Dear colleague,

No finite matrices, and no two bounded operators, satisfy the canonical commutation relation $[A,B]=i\hbar\mathbf 1$. I prove both statements below, find what replaces the relation when an oscillator is cut off at $N$ levels, and derive what follows for oscillator strengths computed in a finite basis. A model lithium atom supplies the numbers.

## 1. Premises and conventions

States are vectors of a complex Hilbert space of dimension at least one. Operators are linear, $\mathbf 1$ is the identity, $[A,B]=AB-BA$, and $\hbar>0$. The norm of an operator is

$$\|A\|=\sup_{\|\psi\|=1}\|A\psi\|,$$

and $A$ is called bounded if this number is finite. I take bounded operators to be defined on the whole space. This loses nothing: a bounded operator given on a dense subspace extends uniquely by continuity, and a commutation relation between bounded operators extends with it.

I shall use two inequalities,

$$\|A\pm B\|\le\|A\|+\|B\|,\qquad \|AB\|\le\|A\|\,\|B\|. \tag{1}$$

The first is the triangle inequality for vectors, applied to $A\psi\pm B\psi$. The second follows from using $\|A\phi\|\le\|A\|\,\|\phi\|$ twice. The definition also shows that a nonzero operator has a positive norm. In Sections 2 and 3, $A$ and $B$ need not be Hermitian unless I say so.

## 2. Finite dimension: the trace

Let the space have finite dimension $N$. The trace of a product is a finite double sum, whose order you may exchange:

$$\operatorname{Tr}(AB)=\sum_{j,k}A_{jk}B_{kj}=\sum_{k,j}B_{kj}A_{jk}=\operatorname{Tr}(BA).$$

Hence $\operatorname{Tr}[A,B]=0$, whereas $\operatorname{Tr}(i\hbar\mathbf 1)=i\hbar N\neq0$. No pair of $N\times N$ matrices satisfies the canonical relation.

The same argument bounds the failure from below. Define the defect

$$\Delta=\mathbf 1-\frac{[A,B]}{i\hbar},\qquad\text{so that}\qquad \operatorname{Tr}\Delta=N. \tag{2}$$

Let $\Delta$ have rank $\rho$, and choose an orthonormal basis whose first $\rho$ vectors span its range. The other vectors are orthogonal to that range, so their diagonal elements of $\Delta$ vanish. Each of the first $\rho$ diagonal elements has modulus at most $\|\Delta\|$. Therefore $N\le\rho\,\|\Delta\|$, or

$$\|\Delta\|\ge\frac{N}{\rho}\ge1. \tag{3}$$

The choice $A=B=0$ gives $\|\Delta\|=1$, so no matrices of any size bring the commutator closer in norm to $i\hbar\mathbf 1$ than the zero matrices do. If you confine the defect to a single direction, its norm is at least $N$.

## 3. Any dimension: the Wintner–Wielandt theorem

In infinite dimension the identity has no finite trace, so I argue with norms. Suppose that $A$ and $B$ are both bounded and that

$$[A,B]=i\hbar\mathbf 1. \tag{4}$$

**Step 1: the commutator with a power.** I claim that, with $B^0=\mathbf 1$,

$$[A,B^n]=i\hbar\,n\,B^{n-1},\qquad n=1,2,\dots \tag{5}$$

For $n=1$ this is (4). If it holds for some $n$, adding and subtracting $B^nAB$ gives

$$[A,B^{n+1}]=[A,B^n]B+B^n[A,B]=i\hbar nB^n+i\hbar B^n=i\hbar(n+1)B^n.$$

Equation (5) follows by induction. Every product here is defined, because both operators act on the whole space.

**Step 2: no power of $B$ vanishes.** Suppose one does, and let $n\ge1$ be the smallest exponent with $B^n=0$. The left side of (5) is then zero, so $B^{n-1}=0$. For $n>1$ this contradicts the choice of $n$, and for $n=1$ it says $\mathbf 1=0$, which is false in a space containing a nonzero vector. Thus $\|B^{n-1}\|>0$ for every $n\ge1$.

**Step 3: take norms.** Apply (1) to (5), writing $B^n=B\,B^{n-1}$ in the last inequality:

$$n\hbar\,\|B^{n-1}\|=\|AB^n-B^nA\|\le2\|A\|\,\|B^n\|\le2\|A\|\,\|B\|\,\|B^{n-1}\|.$$

Step 2 allows us to divide by $\|B^{n-1}\|$, which leaves

$$2\|A\|\,\|B\|\ge n\hbar\qquad\text{for every }n\ge1. \tag{6}$$

The left side is a fixed finite number, while the right side grows without limit. This contradiction proves the result.

> **Wintner–Wielandt theorem.** If $[A,B]=i\hbar\mathbf 1$ holds on a dense subspace of a nonzero Hilbert space, at least one of $A$ and $B$ is unbounded.

Two consequences follow when $A$ and $B$ are self-adjoint, as observables are. By the spectral theorem, a self-adjoint operator with bounded spectrum is bounded, so the possible measured values of at least one of the pair form an unbounded set. By the Hellinger–Toeplitz theorem, a symmetric operator defined on the whole Hilbert space is bounded, so at least one of the pair is undefined on some states. You must therefore read (4) as $(AB-BA)\psi=i\hbar\psi$ for $\psi$ in a dense subspace on which both products exist.

The words "at least one" cannot be replaced by "both". On the square-integrable functions on an interval $0<x<L$, multiplication by $x$ is bounded, with norm $L$. With $p=-i\hbar\,d/dx$, the product rule still gives $(xp-px)\psi=i\hbar\psi$ on the dense subspace of smooth functions that vanish near both ends. Here the theorem forces $p$ to be unbounded.

## 4. The truncated oscillator

Take an oscillator of mass $m$ and angular frequency $\omega$, with orthonormal levels $|n\rangle$ of energy $\hbar\omega(n+\tfrac12)$, $n=0,1,\dots$ On finite linear combinations of these levels define

$$a|n\rangle=\sqrt n\,|n-1\rangle,\qquad a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle,$$

$$x=\sqrt{\frac{\hbar}{2m\omega}}\,(a+a^\dagger),\qquad p=i\sqrt{\frac{\hbar m\omega}{2}}\,(a^\dagger-a).$$

Since $aa^\dagger|n\rangle=(n+1)|n\rangle$ and $a^\dagger a|n\rangle=n|n\rangle$, we have $[a,a^\dagger]=\mathbf 1$ and $[x,p]=i\hbar[a,a^\dagger]=i\hbar\mathbf 1$. The squared lengths of $x|n\rangle$ and $p|n\rangle$ are $(2n+1)\hbar/(2m\omega)$ and $(2n+1)\hbar m\omega/2$. Both operators are thus unbounded, in agreement with the theorem.

Now keep the $N$ levels $n=0,\dots,N-1$. Let $P$ be the orthogonal projector onto them, put $Q=\mathbf 1-P$, and write $A_N=PAP$ for a truncated operator. Inserting $P+Q=\mathbf 1$ between two factors gives $PABP=A_NB_N+PAQBP$. Subtract the same identity with $A$ and $B$ exchanged:

$$[A_N,B_N]=P[A,B]P-PAQBP+PBQAP. \tag{7}$$

The last two terms remove the contributions that pass through discarded states.

Set $A=a$ and $B=a^\dagger$. Lowering does not lead out of the retained space, so $QaP=0$ and the last term vanishes. Raising leads out of it from the top level alone, so

$$Qa^\dagger P=\sqrt N\,|N\rangle\langle N-1|,\qquad PaQ=\sqrt N\,|N-1\rangle\langle N|.$$

Their product is $PaQa^\dagger P=N|N-1\rangle\langle N-1|$. With $\mathbf 1_N$ the identity on the retained space, (7) becomes

$$[a_N,a_N^\dagger]=\mathbf 1_N-N\,|N-1\rangle\langle N-1|. \tag{8}$$

Truncation is linear, so $x_N$ and $p_N$ are the same combinations of $a_N$ and $a_N^\dagger$ as before, and

$$[x_N,p_N]=i\hbar\left(\mathbf 1_N-N\,|N-1\rangle\langle N-1|\right). \tag{9}$$

The extra term is the truncation anomaly. The commutator equals $i\hbar$ on each of the lowest $N-1$ levels and $i\hbar(1-N)$ on the top one, and these values add to zero. The defect has rank one, trace $N$ and norm $N$, so it attains the bound $N/\rho$ in (3).

Enlarging the basis increases the norm of the defect, yet it restores the expectation value of the commutator in every fixed state of finite mean energy. For a fixed normalised state $\psi=\sum_nc_n|n\rangle$, equation (9) gives

$$\frac{\langle\psi|[x_N,p_N]|\psi\rangle}{i\hbar}=\sum_{n<N}|c_n|^2-N|c_{N-1}|^2.$$

If $\psi$ has finite mean energy, the series $\sum_n(n+1)|c_n|^2$ converges and its terms tend to zero. The last term above is one of them, so the expectation value tends to 1 as $N\to\infty$.

## 5. The oscillator-strength sum rule

Consider one nonrelativistic particle with $H=\mathbf p^2/2m+V(\mathbf r)$, where $V$ is a real function of position. The relation $[z,p_z]=i\hbar\mathbf 1$ gives $[H,z]=-i\hbar p_z/m$, and hence $[z,[H,z]]=(\hbar^2/m)\mathbf 1$. Subtracting a real constant $E$ from $H$ changes neither commutator. Written out, the double commutator is

$$2z(H-E)z-z^2(H-E)-(H-E)z^2=\frac{\hbar^2}{m}\mathbf 1.$$

Let $|k\rangle$ be normalised, and let $|k\rangle$, $z|k\rangle$ and $z^2|k\rangle$ lie in the domain of $H$. The expectation values of the second and third terms are complex conjugates, so

$$\frac{2m}{\hbar^2}\langle k|z(H-E)z|k\rangle=1+\frac{2m}{\hbar^2}\operatorname{Re}\langle k|z^2(H-E)|k\rangle. \tag{10}$$

For eigenstates of energies $E_k$ and $E_j$, define the oscillator strength from $k$ to $j$, positive for absorption, and its sum:

$$f_{kj}=\frac{2m}{\hbar^2}(E_j-E_k)\,|\langle j|z|k\rangle|^2,\qquad S_k=\sum_jf_{kj}. \tag{11}$$

If $|k\rangle$ is a bound eigenstate and $E=E_k$, the last term of (10) vanishes. Expanding the left side in the eigenstates of $H$ gives $S_k=1$, where the sum includes an integral over any continuum. This is the Thomas–Reiche–Kuhn sum rule.

Now let $P$ project onto any $N$-dimensional space of functions that meet the domain conditions. From here on, $|k\rangle$ and $E_k$ are the eigenvectors and eigenvalues of $H_N=PHP$ in that space, and the sum in (11) runs over these $N$ states. Define the matrix

$$\pi_N=\frac{im}{\hbar}[H_N,z_N],\qquad \langle j|\pi_N|k\rangle=\frac{im}{\hbar}(E_j-E_k)\langle j|z|k\rangle.$$

Inserting the $N$ eigenvectors into the two products of a commutator gives

$$\langle k|[z_N,\pi_N]|k\rangle=\frac{2im}{\hbar}\sum_j(E_j-E_k)\,|\langle j|z|k\rangle|^2=i\hbar\,S_k.$$

Thus $1-S_k$ is the $k$th diagonal element of the defect (2) for the pair $z_N,\pi_N$. Taking the trace,

$$\sum_{k}S_k=0,\qquad\text{or}\qquad\sum_k(1-S_k)=N. \tag{12}$$

The sum rule cannot hold for all the states of a finite basis. You can also see (12) in the antisymmetry $f_{kj}=-f_{jk}$, which cancels the terms in pairs. For the highest state every energy difference in (11) is negative or zero, so that state has $S_k\le0$.

For the oscillator, with $x$ in place of $z$, one finds $\pi_N=p_N$, $f_{k,k+1}=k+1$ and $f_{k,k-1}=-k$. These add to 1 below the top level. The top level has lost its upward transition and has $S_{N-1}=1-N$, as (9) requires.

Equation (10) also gives the error for an individual state. Suppose that the basis contains $z|k\rangle$, that is, $Qz|k\rangle=0$. The finite sum $S_k$ then equals the left side of (10) with $E=E_k$. The eigenvalue equation $P(H-E_k)|k\rangle=0$ gives $(H-E_k)|k\rangle=QH|k\rangle$, and therefore

$$S_k-1=\frac{2m}{\hbar^2}\operatorname{Re}\langle k|z^2\,QH|k\rangle. \tag{13}$$

A state thus satisfies the sum rule in a finite basis if the basis contains $z|k\rangle$ and the state is an eigenstate of the full $H$. The oscillator levels below the top one meet both conditions.

## 6. A model lithium atom

I use atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$, with lengths in bohr and energies in hartree. The model consists of three independent electrons, subject to the Pauli principle, each moving in the potential

$$V(r)=-\frac{1+2e^{-\beta r}}{r},$$

with an assumed screening constant $\beta$ = 2 per bohr. The potential approaches $-3/r$ at the nucleus and $-1/r$ far from it. All numbers below belong to this model. Its bound states decay exponentially and meet the conditions of (10), so each has $S_k=1$ in the complete space.

The operator $z$ conserves the magnetic quantum number and takes s orbitals into p orbitals. I therefore choose the basis

$$r^{\mu-1}e^{-\zeta r}\,Y_{l0},\qquad l=0,1,\qquad \mu=l+1,\dots,l+8,$$

where $Y_{l0}$ is a normalised spherical harmonic and the exponent has the assumed value $\zeta$ = 1.2 per bohr. There are eight s and eight p functions, so $N=16$.

All the matrix elements follow from $\int_0^\infty r^ne^{-cr}dr=n!/c^{n+1}$. Write $J_n=n!/(2\zeta)^{n+1}$. Two functions of equal $l$ have overlap $J_{\mu+\nu}$. Applying the radial Hamiltonian $-\tfrac12d^2/dr^2+l(l+1)/2r^2+V$ to $r^\nu e^{-\zeta r}$, multiplying by $r^\mu e^{-\zeta r}$ and integrating gives

$$H_{\mu\nu}=\frac{l(l+1)-\nu(\nu-1)}{2}J_{\mu+\nu-2}+(\zeta\nu-1)J_{\mu+\nu-1}-\frac{\zeta^2}{2}J_{\mu+\nu}-\frac{2\,(\mu+\nu-1)!}{(2\zeta+\beta)^{\mu+\nu}}. \tag{14}$$

The Hamiltonian does not mix s with p. The element of $z$ is $J_{\mu+\nu+1}/\sqrt3$ between a p and an s function, where $1/\sqrt3$ is the angular integral, and it vanishes by parity for equal $l$.

I pass to the orthogonal combinations $r^le^{-\zeta r}L_n^{(2l+2)}(2\zeta r)Y_{l0}$, with associated Laguerre polynomials of degree $n=0,\dots,7$, and normalise them. Diagonalising the two $8\times8$ blocks and evaluating (11) gives these energies, in hartree, and sums:

| Order in block | s state: $E_k$ | s state: $S_k$ | p state: $E_k$ | p state: $S_k$ |
|---|---|---|---|---|
| 1 | -1.943 | 1.017 | -0.134 | -0.272 |
| 2 | -0.201 | 1.000 | -0.048 | 6.838 |
| 3 | -0.066 | 0.657 | 0.051 | 22.892 |
| 4 | 0.061 | -0.958 | 0.235 | 29.207 |
| 5 | 0.329 | -3.606 | 0.579 | 23.584 |
| 6 | 0.919 | -8.046 | 1.277 | 12.308 |
| 7 | 2.609 | -17.980 | 3.012 | 3.103 |
| 8 | 11.109 | -68.574 | 9.502 | -1.171 |

The s sums add to -96.489 and the p sums to 96.489. Their total is zero, as (12) demands, whereas the sum rule applied to each state would give 16. The highest state, at 11.109 hartree, has the negative sum -68.574.

Multiplying any of the eight s functions by $z$ gives a multiple of one of the eight p functions, so (13) applies to every s state. It does not apply to the p states, because $z$ takes them partly into d functions, which the basis lacks.

The lowest s states lie close to the sum-rule value $S_k=1$, while the higher ones fall ever further below it, and large positive sums in the middle of the p block restore the zero total that (12) demands. The figure shows $S_k$ against each state's order in its block, for $\beta$ = 2 and $\zeta$ = 1.2 per bohr; the lines joining the points only guide the eye.

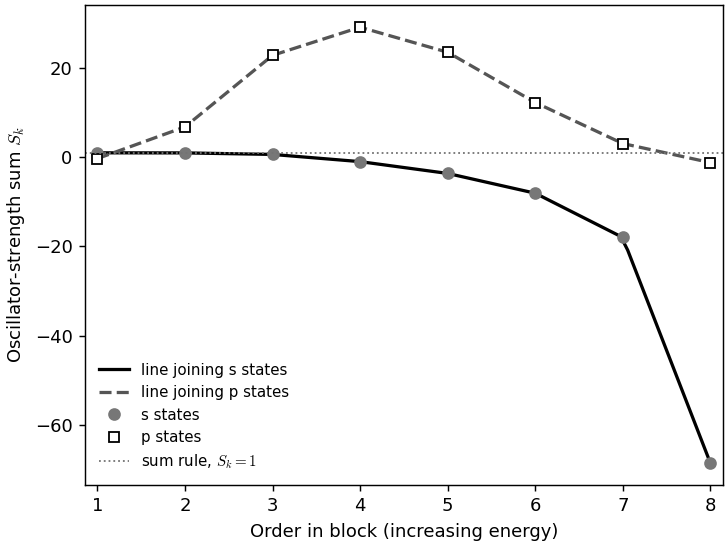

Call the two lowest s states 1s and 2s, and the lowest p state 2p. The 2s→2p strength is 0.7137, and the other seven transitions from 2s add 0.2866. The sum over transitions thus gives $S_{2s}-1$ = 2.50 × 10⁻⁴. You can check this without any p state by evaluating the right side of (13) as $2\langle k|z^2(H-E_k)|k\rangle$. In an s state $z^2$ averages to $r^2/3$, so the integrals are one third of (14) and of the overlaps, with $\mu+2$ in place of $\mu$. The result is 2.50 × 10⁻⁴, in agreement.

The 2s level lies below 2p, so the model's ground configuration is $1s^22s$. The operator $z_1+z_2+z_3$ moves one electron at a time, without changing its spin, from an s orbital to a p orbital. No p orbital is occupied, so the Pauli principle blocks none of these transitions. The total oscillator strength of the atom is therefore $2S_{1s}+S_{2s}$, which equals 3 in the complete space and 3.0342 in this basis. The difference, 0.0342, is the truncation term (13) summed over the three electrons.